# Reading a polarisation-modulated Schottky contact from capacitance and current

## The data and what I want from them

My stack is Au/PbTiO$_3$/(La,Sr)CoO$_3$. I model Au as the contact that controls the current and (La,Sr)CoO$_3$ as ohmic. The film is treated as n-type, so under reverse bias electrons leave Au and enter the film. The reverse voltage $V>0$ makes the oxide electrode positive with respect to Au.

In the state "+" the polarisation points towards Au, in the state "−" away from it. Its magnitude $P$ is the same in both. The readings below were made for this exercise and rounded as data are. $C$ is the differential capacitance per area at 300 K, and $J$ is the magnitude of the reverse current density.

| Quantity | State | Reverse voltage (V) | Temperature (K) | Reading |
|---|---|---|---|---|
| $C_{+1}$ | + | 1 | 300 | 0.01440 F/m² |
| $C_{+2}$ | + | 3 | 300 | 0.009778 F/m² |
| $C_{-1}$ | − | 1 | 300 | 0.01370 F/m² |
| $C_{-2}$ | − | 3 | 300 | 0.009548 F/m² |
| $J_{+}$ | + | 3 | 300 | 2.77 × 10⁻⁷ A/cm² |
| $J_{-}$ | − | 3 | 300 | 6.79 × 10⁻⁸ A/cm² |
| $J_{+}'$ | + | 3 | 340 | 1.05 × 10⁻⁵ A/cm² |

Each capacitance has an independent relative standard uncertainty $r_C$ of 0.1 %, and each current one, $r_J$, of 1 %. Voltages and temperatures are taken as free of error. I write $V_1,V_2$ for the two voltages and $T_1,T_2$ for the two temperatures.

**Problem.** Find the donor density $N$, the built-in voltage $V_{bi}$, the polarisation $P$, the distance $\delta$ of its bound sheet charge from Au, and the zero-field barrier $\phi_B$ (an energy). Find also their uncertainties.

Two permittivities enter. For the static one I use an assumed $\varepsilon_{st}/\varepsilon_0$ of 100. For the optical one I use the compiled mean high-frequency constant of PbTiO$_3$, $\varepsilon_{op}/\varepsilon_0$ = 6.25 (Jiangang He 2017). The inferred parameters therefore belong to the model.

## Forward model

Au ends at $x=0$ and the film fills $x>0$. Ionised donors of charge density $eN$ fill $0<x<w$, with $w>\delta$. At $x=\delta$ sits the bound sheet charge $\sigma=\pm P$ for the states ±. Beyond $w$ the film is neutral and field-free, and $\varepsilon_{st}$ holds throughout $0<x<w$. Gauss's law gives the field strength towards Au:

$$E(x)=\frac{eN(w-x)+\sigma\,\Theta(\delta-x)}{\varepsilon_{st}},$$

where $\Theta$ is the unit step. Its integral is the total potential drop,

$$V+V_{bi}=\frac{eNw^2}{2\varepsilon_{st}}+\frac{\sigma\delta}{\varepsilon_{st}} .$$

So the depletion charge sees a shifted built-in voltage, while the field at the metal gains the sheet term with the opposite sign:

$$V_\pm=V_{bi}\mp\frac{P\delta}{\varepsilon_{st}},\qquad
E_{m\pm}=\sqrt{\frac{2eN(V+V_\pm)}{\varepsilon_{st}}}\pm\frac{P}{\varepsilon_{st}} .$$

With $\sigma$ fixed during the capacitance reading, $C=d(eNw)/dV=\varepsilon_{st}/w$. Hence

$$y_\pm\equiv\frac1{C_\pm^2}=m\,(V+V_\pm),\qquad m=\frac{2}{e\varepsilon_{st}N}.$$

For emission I take $E_m$ as constant from the metal to the barrier top. The image force and this field change the electron's energy by $-e^2/(16\pi\varepsilon_{op}x)-eE_mx$. The maximum lies at $x_m=\sqrt{e/(16\pi\varepsilon_{op}E_m)}$, and there the change is $-e\sqrt{eE_m/(4\pi\varepsilon_{op})}$. With a prefactor $A$ common to both states and temperatures,

$$J_\pm=AT^2\exp\!\left[-\frac{\phi_B-e\,u_\pm}{kT}\right],\qquad u_\pm=\sqrt{\frac{eE_{m\pm}}{4\pi\varepsilon_{op}}} .$$

I also take $N$, $V_{bi}$, $P$, $\delta$, $\phi_B$ and the permittivities as equal at $T_1$ and $T_2$.

## Inversion, step 1: capacitance

The two readings in state + give the slope, and with it the density:

$$m=\frac{y_{+2}-y_{+1}}{V_2-V_1},\qquad N=\frac{2}{e\varepsilon_{st}m}.$$

I find $N$ = 5.00 × 10¹⁸ cm⁻³. The intercepts follow from $V_\pm=y_{\pm2}/m-V_2$: $V_+$ = 0.711 V and $V_-$ = 0.892 V. Their mean is $V_{bi}$ = 0.802 V. Their difference is $2P\delta/\varepsilon_{st}$, so capacitance alone fixes the product $P\delta$ and leaves its factors open.

I haven't used $C_{-1}$, so it can test the common slope. The model predicts $y_{-1}=y_{-2}-y_{+2}+y_{+1}$, which means $C_{-1}$ = 0.01369 F/m². The mismatch in $y_{-1}$ is 0.14 of its standard uncertainty, so I keep the common slope.

## Inversion, step 2: the current ratio separates $P$ from $\delta$

From here on $Q_\pm$ and $u_\pm$ are meant at $V_2$. The depletion charges per area are

$$Q_\pm=eNw_\pm=\frac{2}{mC_{\pm2}},$$

or 0.0726 and 0.0743 C/m² for + and −. Write $u=u_+$, $v=u_-$ and $\kappa=e/(4\pi\varepsilon_{op}\varepsilon_{st})$. Then

$$u^2=\kappa(Q_++P),\qquad v^2=\kappa(Q_--P).$$

The unknown $P$ cancels in the sum of squares, while $A$ and $\phi_B$ cancel in the current ratio:

$$u^2+v^2=S\equiv\kappa(Q_++Q_-),\qquad u-v=d\equiv\frac{kT_1}{e}\ln\frac{J_+}{J_-}.$$

Since $(u+v)^2=2S-d^2$ and both lowerings are non-negative,

$$u=\tfrac12\left(\sqrt{2S-d^2}+d\right),\qquad v=\tfrac12\left(\sqrt{2S-d^2}-d\right).$$

This is the one admissible solution, provided $d^2\le S$, which the data satisfy. I get $u$ = 0.155 V and $v$ = 0.119 V. Then

$$P=\frac{u^2}{\kappa}-Q_+,\qquad \delta=\frac{\varepsilon_{st}(V_--V_+)}{2P},$$

which gives $P$ = 0.0200 C/m² and $\delta$ = 4.00 nm.

Step 2, the separation of $P$ from $\delta$, is drawn here for $\varepsilon_{st}/\varepsilon_0$ = 100 and $\varepsilon_{op}/\varepsilon_0$ = 6.25. Every point on the curve has the product $P\delta$ found from capacitance, and the vertical line marks the $P$ obtained once the current ratio is included. Their crossing selects a single pair, with $\delta$ = 4.00 nm.

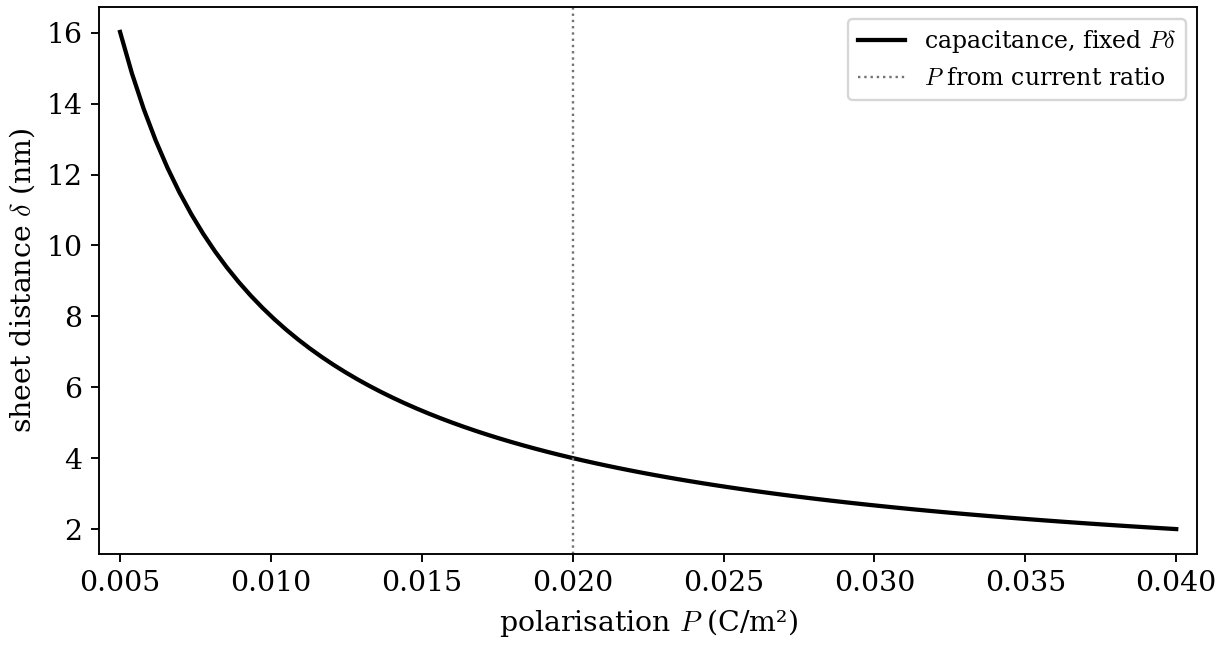

## Inversion, step 3: the barrier

The two temperatures in state + give the lowered barrier

$$\Phi_+=\theta\ln\frac{J_+'/T_2^2}{J_+/T_1^2},\qquad \theta=\frac{kT_1T_2}{T_2-T_1},$$

which is 0.744 eV. Adding the lowering back, $\phi_B=\Phi_++eu$ = 0.899 eV.

I now check the geometry. The barrier tops lie at 0.742 nm (+) and 0.969 nm (−), both between Au and the sheet. The narrowest depletion width in the data, 61.5 nm, exceeds $\delta$. The fields and widths used above are therefore consistent with their premises.

The same geometry fixes the direction of the modulation. From $Q_-^2-Q_+^2=4eNP\delta$,

$$\varepsilon_{st}(E_{m+}-E_{m-})=2P\left(1-\frac{2\delta}{w_++w_-}\right)>0\quad\text{for }\delta<w_\pm .$$

Polarisation towards Au thus gives the larger reverse current in this model.

## How the data errors carry through

Let $c_1,c_2,c_3$ be the relative errors of $C_{+1},C_{+2},C_{-2}$, and $j_1,j_2,j_3$ those of $J_+,J_+',J_-$. I work to first order. With $\rho=y_{+2}/(y_{+2}-y_{+1})$, the slope error is

$$\mu\equiv\frac{\Delta m}{m}=2(\rho-1)c_1-2\rho c_2,\qquad \frac{\Delta N}{N}=-\mu .$$

The charges inherit it:

$$\frac{\Delta Q_+}{Q_+}=-\mu-c_2,\qquad \frac{\Delta Q_-}{Q_-}=-\mu-c_3 .$$

For the built-in voltage, differentiating the mean intercept gives

$$\Delta V_{bi}=-(V_2+V_{bi})\mu-(V_2+V_+)c_2-(V_2+V_-)c_3 .$$

Differentiating $u^2+v^2=S$ and $u-v=d$ gives

$$\Delta u=\frac{\tfrac12\kappa(\Delta Q_++\Delta Q_-)+v\,\Delta d}{u+v},\qquad \Delta d=\frac{kT_1}{e}(j_1-j_3).$$

Inserting this in $P=u^2/\kappa-Q_+$,

$$\Delta P=\frac{u\,\Delta Q_--v\,\Delta Q_+}{u+v}+\frac{2uv}{\kappa(u+v)}\,\Delta d .$$

For the distance I use $\delta=\varepsilon_{st}(y_{-2}-y_{+2})/(2mP)$. With $\eta=y_{+2}/(y_{-2}-y_{+2})$,

$$\frac{\Delta\delta}{\delta}=2\eta c_2-2(\eta+1)c_3-\mu-\frac{\Delta P}{P}.$$

Finally

$$\Delta\phi_B=\theta(j_2-j_1)+e\,\Delta u .$$

The reading $J_+$ enters both terms of $\Delta\phi_B$, so I collect its coefficient, $-\theta+kT_1v/(u+v)$, before squaring. The same rule holds for $c_1,c_2,c_3$ in every line. For independent errors the variance is then $r_C^2$ times the sum of squared $c$ coefficients plus $r_J^2$ times the sum of squared $j$ coefficients.

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $N$ (cm⁻³) | 5.00 × 10¹⁸ | 2.0 × 10¹⁶ |
| $V_{bi}$ (V) | 0.802 | 0.013 |
| $P$ (C/m²) | 0.0200 | 2.1 × 10⁻⁴ |
| $\delta$ (nm) | 4.00 | 0.24 |
| $\phi_B$ (eV) | 0.899 | 0.0030 |

The relative uncertainty of $P$ is 1.0 %. Its current part, 0.95 %, exceeds its capacitance part, 0.42 %. For $\delta$ the order is reversed: capacitance contributes 5.8 % and current 0.95 %. The cause is $\eta$ = 20.5, which multiplies the errors because $\delta$ rests on the small difference between $y_{-2}$ and $y_{+2}$. To improve $\delta$, I would first reduce the error of the two capacitances at $V_2$.

## What the assumed permittivity does

The table holds $\varepsilon_{st}$ fixed. A relative change $\epsilon$ of it leaves $m$, $Q_\pm$ and $V_{bi}$ unchanged and alters $\kappa$ by the fraction $-\epsilon$. Using $S-d^2=2uv$, I find to first order

$$\Delta P=\frac{d\,uv}{\kappa(u+v)}\,\epsilon,\qquad \Delta\phi_B=-\frac{eS}{2(u+v)}\,\epsilon .$$

Raising $\varepsilon_{st}$ by 1 % thus raises $P$ by 0.47 %, raises $\delta$ by 0.53 %, lowers $N$ by 1 % and lowers $\phi_B$ by 0.70 meV. A relative change of $\varepsilon_{op}$ has the same effect on $P$ and $\phi_B$, since $\kappa$ contains the product of the two permittivities. It leaves $N$ unchanged and lowers $\delta$ by the fraction by which $P$ rises.